## Ionic weight in stretched closed-shell bonds

Closed-shell Hartree–Fock places both electrons of a bond in one orbital. When the bond is pulled apart, each electron is independently on the fragment left behind with probability $p$, or on the departing hydrogen with probability $1-p$. The fragments are therefore neutral with weight $2p(1-p)$ and form an ion pair with weight $w=p^2+(1-p)^2$. In the model below, only the ion pairs cost energy.

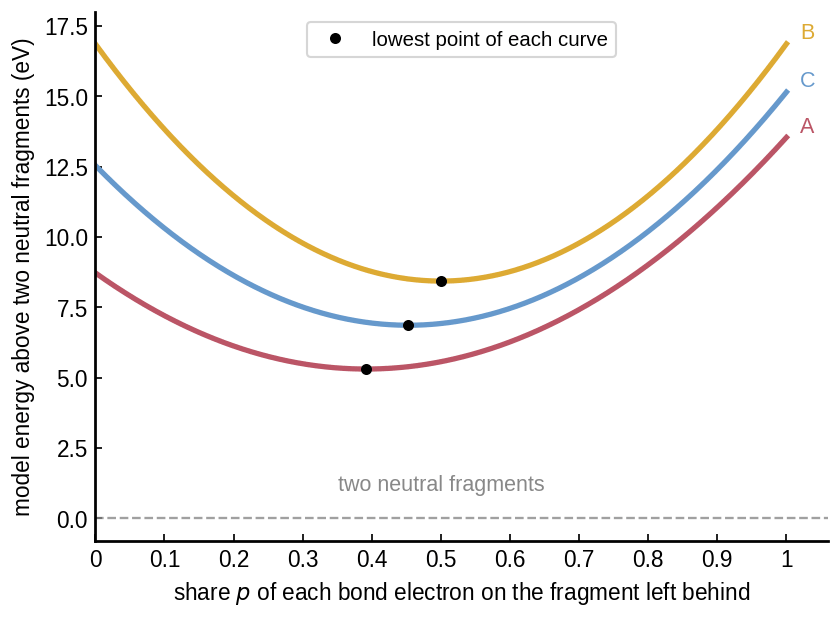

The fragments are 100 Å apart. Curve B is H₂ with unchanged atomic orbitals. A and C are silane losing one hydrogen, with ion energies calculated for relaxed and frozen orbitals respectively; their minima bound the full Hartree–Fock energy from below and above.

The weight $w$ is not plotted, but the horizontal position of each black dot supplies it. For A, that position gives $w\approx0.52$; for B, symmetry gives exactly one half. The ionic share is thus nearly the same, although the dots differ in height by about 3 eV.

Dividing a dot's height by $w$ gives the mean cost of an ion pair: about 10 eV for A and 17 eV for B. The price of the ions, far more than their share, sets the error above the dashed line, where the true lowest state of the separated fragments lies.